# Finite step length and the index error of paraxial beam propagation

The paraxial beam propagation method (BPM) with reference index $n_0$ gives a guided mode of true effective index $n$ the index $(n^2+n_0^2)/(2n_0)$. This result assumes that the paraxial equation is integrated continuously along the guide. Crank–Nicolson steps of finite length add a second error, which is cubic in $n-n_0$ to leading order and can have either sign.

## The result for continuous propagation

Take a scalar field $E(x,z)$ with time dependence $e^{-i\omega t}$ and vacuum wavenumber $k_0=2\pi/\lambda$. The index profile $N(x)$ is real and independent of the propagation coordinate $z$. The transverse coordinate $x$ is kept continuous throughout. The field obeys the Helmholtz equation

$$\partial_z^2E+\partial_x^2E+k_0^2N^2E=0 .$$

A guided mode $E=\phi(x)\,e^{ik_0nz}$ with $n>0$ therefore satisfies $\phi''+k_0^2N^2\phi=k_0^2n^2\phi$.

Choose a constant $n_0>0$ and write $E=\psi(x,z)\,e^{ik_0n_0z}$. The envelope $\psi$ obeys

$$\partial_z^2\psi+2ik_0n_0\,\partial_z\psi+\partial_x^2\psi+k_0^2(N^2-n_0^2)\,\psi=0 .$$

Paraxial BPM drops the first term, which leaves

$$\partial_z\psi=iH\psi,\qquad H=\frac{\partial_x^2+k_0^2(N^2-n_0^2)}{2k_0n_0}. \tag{1}$$

By the mode equation, the true profile $\phi$ is an eigenfunction of $H$:

$$H\phi=k_0\delta\,\phi,\qquad \delta=\frac{n^2-n_0^2}{2n_0}. \tag{2}$$

The solution of (1) that starts as $\phi$ is $\psi=\phi\,e^{ik_0\delta z}$. Restoring the carrier $e^{ik_0n_0z}$ gives the computed index and its paraxial error $\varepsilon_p$:

$$n_{\mathrm{BPM}}=n_0+\delta=\frac{n^2+n_0^2}{2n_0},\qquad \varepsilon_p=n_{\mathrm{BPM}}-n=\frac{(n-n_0)^2}{2n_0}\ge 0 . \tag{3}$$

## Where the assumption enters

Equation (2) involves no integration along $z$. The assumption enters between (2) and (3), where the eigenvalue is turned into a phase. Over a distance $h$, continuous integration multiplies the envelope of the mode by $e^{i\theta}$, with

$$\theta=k_0h\,\delta .$$

Now drop the assumption and advance (1) in steps of length $h$ by the trapezoidal rule. This is the Crank–Nicolson scheme:

$$\left(1-\tfrac{i}{2}hH\right)\psi_{j+1}=\left(1+\tfrac{i}{2}hH\right)\psi_j ,$$

where $\psi_j$ is the envelope at $z=jh$. Since $\phi$ is an eigenfunction of the operators on both sides, each step multiplies it by the number

$$g=\frac{1+i\theta/2}{1-i\theta/2}=\exp\!\left(2i\arctan\frac{\theta}{2}\right).$$

Numerator and denominator are complex conjugates, so $|g|=1$. The mode keeps its shape and amplitude, but its phase advances by $2\arctan(\theta/2)$ instead of $\theta$. On the branch of the phase that vanishes as $h\to0$, the stepped calculation returns the index

$$n_h=n_0+\frac{2}{k_0h}\arctan\frac{k_0h\,\delta}{2}. \tag{4}$$

## The first correction

Define the step error $s=n_h-n_{\mathrm{BPM}}$, so that the total error is $n_h-n=\varepsilon_p+s$. With $t=\theta/2$, equation (4) gives

$$s=-\frac{2}{k_0h}\,(t-\arctan t)=-\frac{2}{k_0h}\int_0^t\frac{y^2}{1+y^2}\,dy .$$

Replacing the integrand by its leading term $y^2$ makes the integral $t^3/3$ and yields the first correction:

$$s_1=-\frac{(k_0h)^2\,\delta^3}{12}. \tag{5}$$

The corrected result is

$$n_h-n=\frac{(n-n_0)^2}{2n_0}-\frac{(k_0h)^2\,(n^2-n_0^2)^3}{96\,n_0^3}+O(h^4).$$

The same integral bounds the remainder. For $y\ne0$ the integrand lies between $y^2-y^4$ and $y^2$. Integrating these bounds and dividing by $t^3/3$ gives, for $\theta\neq0$,

$$1-\frac{3\theta^2}{20}<\frac{s}{s_1}<1 . \tag{6}$$

Thus $|s_1|$ is an upper bound on $|s|$ at any step length.

To compare the two errors for $n\ne n_0$, insert $\delta=(n-n_0)(n+n_0)/(2n_0)$ in (5) and divide by (3):

$$\frac{|s_1|}{\varepsilon_p}=\left(\frac{h}{h_*}\right)^2,\qquad h_*=\frac{1}{k_0}\sqrt{\frac{48\,n_0^2}{|n-n_0|\,(n+n_0)^3}} . \tag{7}$$

At the step $h_*$ the first correction is as large as the paraxial error.

## The sign of the total error

The step error has the sign opposite to that of $\delta$, which gives two cases.

- **Mode below the reference, $n<n_0$.** Here $\delta<0$ and $s>0$. The two errors add, and the total stays positive.
- **Mode above the reference, $n>n_0$.** Here $s<0$. Equation (4) reads $n_h-n_0=\delta\,\arctan(t)/t$, which falls monotonically from $\delta$ towards zero as $h$ grows. Because $0<n-n_0<\delta$, there is one step $h_0$ at which $n_h=n$, and the total error is negative for longer steps. Since $|s|<|s_1|$, this step satisfies $h_0>h_*$.

The inequality in (3) therefore does not carry over to finite steps for modes above the reference index.

## Size in a multimode interference coupler

Model the wide section of the coupler as a symmetric slab with an assumed core index $n_c$ = 2.85, an assumed cladding index $n_{cl}$ = 1.44 and an assumed width $W$ = 6 µm. All numbers below belong to this model. The wavelength is 1.55 µm, the section length is $L$ = 140 µm and the step is $h$ = 0.5 µm.

Number the modes from $m=1$, the fundamental. Matching a sine or cosine in the core to decaying exponentials outside, with $\phi$ and $\phi'$ continuous, gives

$$u_m+\arcsin\frac{u_m}{V}=\frac{m\pi}{2},\qquad n_m^2=n_c^2-\left(\frac{2u_m}{k_0W}\right)^2,$$

where $u_m$ is the transverse wavenumber in the core times $W/2$, and $V=\tfrac12k_0W\sqrt{n_c^2-n_{cl}^2}$ equals 29.9. Set the reference index to that of the fundamental, $n_0=n_1$ = 2.8473. Both errors then vanish for $m=1$, and every higher mode lies below the reference.

| $m$ | $n_m$ | $\theta$ | $\varepsilon_p$, from (3) | $s_1$, from (5) | $s$, from (4) | $s/\varepsilon_p$ |
|---|---|---|---|---|---|---|
| 2 | 2.8390 | −0.0167 | 1.19 × 10⁻⁵ | 1.91 × 10⁻⁷ | 1.91 × 10⁻⁷ | 0.016 |
| 4 | 2.8058 | −0.0834 | 3.01 × 10⁻⁴ | 2.38 × 10⁻⁵ | 2.38 × 10⁻⁵ | 0.079 |
| 6 | 2.7497 | −0.194 | 0.00167 | 3.02 × 10⁻⁴ | 3.00 × 10⁻⁴ | 0.18 |
| 8 | 2.6692 | −0.350 | 0.00557 | 0.00176 | 0.00173 | 0.31 |
| 10 | 2.5623 | −0.549 | 0.0143 | 0.00679 | 0.00650 | 0.46 |

The step error grows from 1.6% of the paraxial error for mode 2 to 46% for mode 10, whose $h_*$ is 0.725 µm. For mode 10, $s$ falls short of $s_1$ by 4.3%, within the 4.5% allowed by (6).

The growth with mode order follows from the mode equation. For $u_m\ll V$, $u_m$ is proportional to $m$, so $\delta\propto-(m^2-1)$. If also $|n_m-n_0|\ll n_0$ and $|\theta|\ll1$, then $\varepsilon_p$ scales as $(m^2-1)^2$ and $s$ as $(m^2-1)^3$.

The output field is a sum of modes, so it depends on their relative phases. At the end of the section, the phase of mode $m$ relative to the fundamental is wrong by $k_0L(\varepsilon_p+s)$. For mode 4 the paraxial part is 0.171 rad and the step adds 0.0135 rad. For mode 10 the paraxial part is 8.09 rad and the step adds 3.69 rad.

To see the sign reversal, move the reference to $n_0=n_{10}$, so that the fundamental lies above it. The fundamental now has $\varepsilon_p$ = 0.0158 and $h_*$ = 0.652 µm. Its total error passes through zero at $h_0$ = 0.685 µm. At a step of 1 µm the total error is −0.0148, opposite in sign to (3).

The plot compares the total error $\varepsilon_p+s$ from (4) with the approximation $\varepsilon_p+s_1$ and with the paraxial error $\varepsilon_p$ alone, as functions of the step $h$ for the fundamental with $n_0=n_{10}$ = 2.5623. The three agree as $h\to0$, but longer steps first cancel the paraxial error and then make the total negative. Because $s_1$ overestimates the size of the step error, the approximation crosses zero at $h_*$, slightly before $h_0$, and falls further below the full result as $h$ grows.

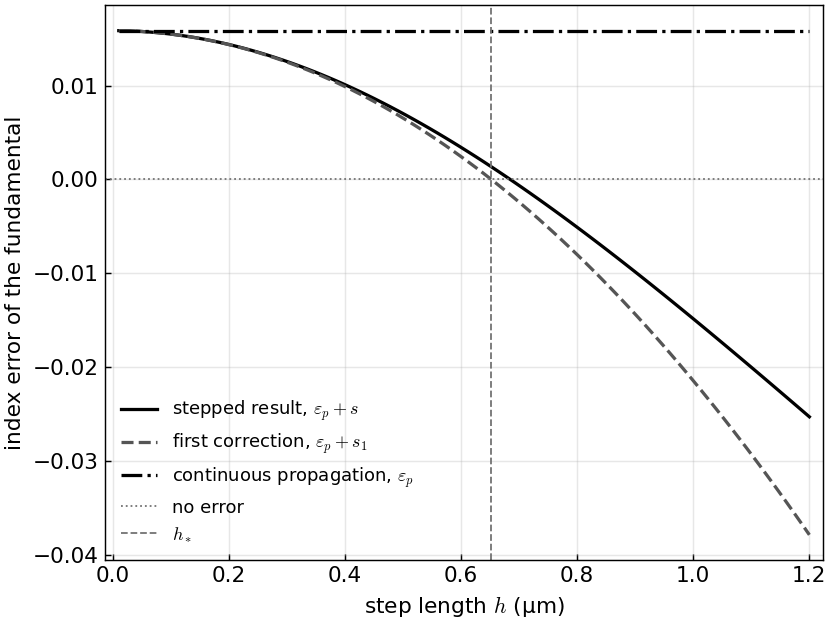

## Choosing the step

Since $|s|\le|s_1|$, the phase error caused by stepping stays within a tolerance $\Phi$ if $k_0L|s_1|\le\Phi$, that is, if

$$h\le\sqrt{\frac{12\,\Phi}{k_0^3\,L\,|\delta|^3}} ,$$

with $|\delta|$ taken as the largest value among the modes of interest. For modes 1 to 10 of the model, with $n_0=n_1$ and $\Phi$ = 0.1 rad, the limit is 80.5 nm. Shortening the step leaves $\varepsilon_p$ unchanged, so as $h\to0$ the phase error of mode 10 falls to its paraxial value of 8.09 rad.